## Photoluminescence through a dead layer: a two-exponential model

A semitransparent Schottky contact on n-type GaAs is illuminated and observed along the surface normal. Let $x$ be the depth below the metal, $w$ the width of the depletion layer, $\alpha$ the absorption coefficient at the excitation wavelength and $\beta$ that at the detected emission wavelength. The result to be shown is

$$
\frac{I(w+\Delta w)}{I(w)}=e^{-(\alpha+\beta)\Delta w}. \tag{1}
$$

It holds when the depletion layer emits nothing and when the emission profile, measured from the depletion edge, keeps its shape and scales with the excitation flux that reaches the edge. A model built from two exponentials satisfies both conditions and can be solved in closed form.

### Premises of the model

- The semiconductor fills $x>0$, and $\alpha$ and $\beta$ are the same inside and outside the depletion layer. Light makes a single pass, without interference.
- The excitation flux just below the metal is $\Phi_0$, independent of bias. At the depletion edge it is $\Phi_w=\Phi_0e^{-\alpha w}$.
- The field in the depletion layer sweeps holes to the metal before they recombine. Holes generated there give no light, and holes that diffuse to the edge are removed.
- Beyond the edge, the excess hole density $p$ is small compared with the donor density. Holes have a constant diffusion coefficient $D$, a constant lifetime $\tau$ and a constant radiative lifetime $\tau_r$. The diffusion length is $L=\sqrt{D\tau}$.
- Reabsorbed emission creates no new holes.

### Closed solution

With $u=x-w$, the steady state beyond the edge obeys

$$
D\frac{d^2p}{du^2}-\frac{p}{\tau}+\alpha\Phi_w e^{-\alpha u}=0,\qquad p(0)=0,\quad p(\infty)=0. \tag{2}
$$

The trial function $Ae^{-\alpha u}$ solves the inhomogeneous equation if $A(1-\alpha^2L^2)=\alpha\Phi_w\tau$. The decaying homogeneous solution is $e^{-u/L}$, and the condition at the edge fixes its coefficient as $-A$. For $\alpha L\neq1$,

$$
p(u)=\frac{\alpha\Phi_w\tau}{1-\alpha^2L^2}\left(e^{-\alpha u}-e^{-u/L}\right). \tag{3}
$$

The shape of this profile does not contain $w$. The width enters through the prefactor $\Phi_w$ alone.

Let $C$ be the bias-independent fraction of the emission that is collected when absorption in the semiconductor is left out. The detected intensity is

$$
I(w)=\frac{C}{\tau_r}\int_w^\infty p(x-w)\,e^{-\beta x}\,dx
=\frac{C}{\tau_r}e^{-\beta w}\int_0^\infty p(u)\,e^{-\beta u}\,du .
$$

The two exponentials in (3) contribute

$$
\frac{1}{\alpha+\beta}-\frac{1}{\beta+1/L}
=\frac{1-\alpha L}{(\alpha+\beta)(1+\beta L)} ,
$$

so that

$$
I(w)=C\Phi_0\frac{\tau}{\tau_r}\,J(w),\qquad
J(w)=\frac{\alpha\,e^{-(\alpha+\beta)w}}{(\alpha+\beta)(1+\alpha L)(1+\beta L)}. \tag{4}
$$

Every factor except the exponential cancels in a ratio at two widths, which gives (1).

### Where the light is lost

Differentiating the intensity at fixed depth $x$ separates two causes of the loss:

$$
\frac{dI}{dw}=\frac{C}{\tau_r}\left[-p\big|_{x=w}\,e^{-\beta w}
+\int_w^\infty\frac{\partial p}{\partial w}\bigg|_x e^{-\beta x}\,dx\right]. \tag{5}
$$

The first term is the emission cut off by the advancing edge. In the diffusion model it vanishes, because $p=0$ at the edge. The second term follows from (3):

$$
\frac{\partial p}{\partial w}\bigg|_x=-\frac{\alpha\Phi_0\tau}{L(1+\alpha L)}\,e^{-\alpha w}e^{-(x-w)/L}. \tag{6}
$$

The hole density falls at every fixed depth as the sink approaches. Inserting (6) into (5) gives $dI/dw=-(\alpha+\beta)I$.

Without diffusion, $D=0$, equation (2) becomes algebraic and needs no boundary condition. One exponential remains, $p=\alpha\Phi_0\tau e^{-\alpha x}$. At fixed depth it does not depend on $w$, so the second term in (5) vanishes and the cut-off supplies the whole loss. The intensity is then given by (4) with $L=0$, and again $dI/dw=-(\alpha+\beta)I$. The two cases lose light in different ways but share the same exponent.

### Numbers for two reverse biases

For a uniform donor density $N$, fully ionised and uncompensated by carriers for $0<x<w$, with a neutral region beyond, Poisson's equation gives

$$
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0(V_b+V_R)}{qN}} . \tag{7}
$$

Here $V_b$ is the built-in band bending and $V_R$ the reverse bias, taken to drop entirely across the depletion layer. The static dielectric constant of GaAs at 300 K is $\varepsilon_r=$ 12.87 (compiled value, Rakita 2019). The other parameters are assumed:

- $V_b=$ 0.8 V and $N=$ 10¹⁷ cm$^{-3}$
- $\alpha=$ 4 × 10⁴ cm$^{-1}$ and $\beta=$ 5 × 10³ cm$^{-1}$
- $L=$ 1000 nm

The results below therefore belong to the model contact.

| $V_R$ (V) | $w$ (nm) | $J$ with diffusion | $J$ with $L=0$ |
|---|---|---|---|
| 1 | 160 | 0.0577 | 0.433 |
| 4 | 261 | 0.0366 | 0.274 |
| Ratio, second to first | – | 0.634 | 0.634 |

The depletion layer widens by $\Delta w=$ 101 nm, and (1) gives an intensity ratio of 0.634. Both columns reproduce it, although each intensity with diffusion is $1/[(1+\alpha L)(1+\beta L)]=$ 0.133 times that with $L=0$.

Inverting (1) gives $\Delta w=-\ln[I(w+\Delta w)/I(w)]/(\alpha+\beta)$. If $\beta$ were omitted from this inversion, the same intensity ratio would yield 114 nm.

### Comparison with the general statement

The general argument needs neither the diffusion equation nor exponential profiles. Let the emission rate per volume be

$$
r(x;w)=\begin{cases}0,&x<w,\\ e^{-\alpha w}f(x-w),&x>w,\end{cases} \tag{8}
$$

with $f$ independent of $w$ and with a finite, nonzero integral below. Substituting $u=x-w$ gives

$$
I(w)=C\int_w^\infty r(x;w)e^{-\beta x}dx
=C e^{-(\alpha+\beta)w}\int_0^\infty f(u)e^{-\beta u}du .
$$

The factor $e^{-\alpha w}$ describes excitation lost on the way in, and $e^{-\beta w}$ describes emission lost on the way out. The last integral cancels in the ratio. In the model, $f(u)$ is $p(u)/\tau_r$ from (3) with $\Phi_w$ replaced by $\Phi_0$.

A fixed back boundary shows how (1) can fail when the shape does not travel with the edge. Suppose that diffusion is absent and that emission stops at a fixed depth $H>w+\Delta w$. The profile measured from the edge now ends at $u=H-w$, so $f$ depends on $w$. Integration from $w$ to $H$ gives

$$
\frac{I(w+\Delta w)}{I(w)}=e^{-(\alpha+\beta)\Delta w}\,
\frac{1-e^{-(\alpha+\beta)(H-w-\Delta w)}}{1-e^{-(\alpha+\beta)(H-w)}} . \tag{9}
$$

For $\Delta w>0$ the last fraction is less than one. With an assumed $H=$ 500 nm and the two widths in the table, the ratio is 0.533, compared with 0.634 from (1). As $H\to\infty$ the fraction tends to one, the profile regains a shape independent of $w$, and (9) becomes (1).

The relative intensity $J=I\tau_r/(C\Phi_0\tau)$ is plotted on a logarithmic scale against the depletion width $w$, with $\alpha=$ 4 × 10⁴ cm$^{-1}$ and $\beta=$ 5 × 10³ cm$^{-1}$ held fixed, $L=$ 1000 nm for the curve with diffusion and $H=$ 500 nm for the one with a back boundary; vertical lines mark the widths at the two biases. Without a back boundary, the curves with diffusion and with $L=0$ are parallel straight lines, so a given widening reduces both intensities by the same factor. When emission ends at $H$, the curve bends downwards and the loss exceeds that given by (1).

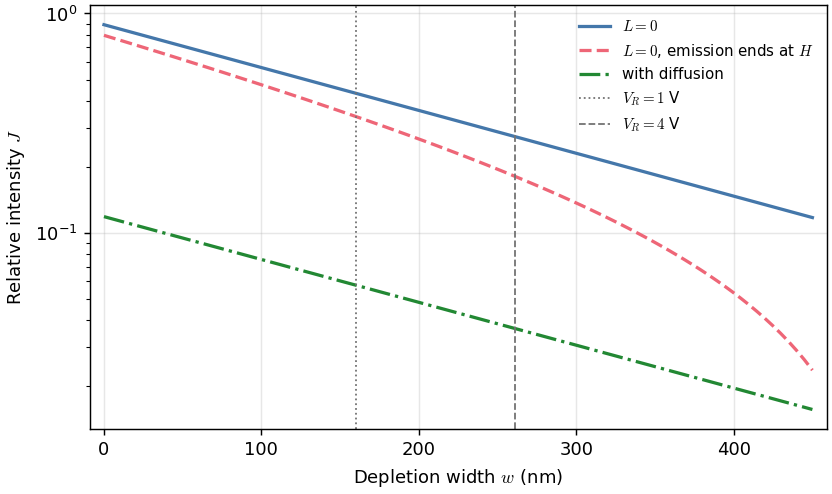

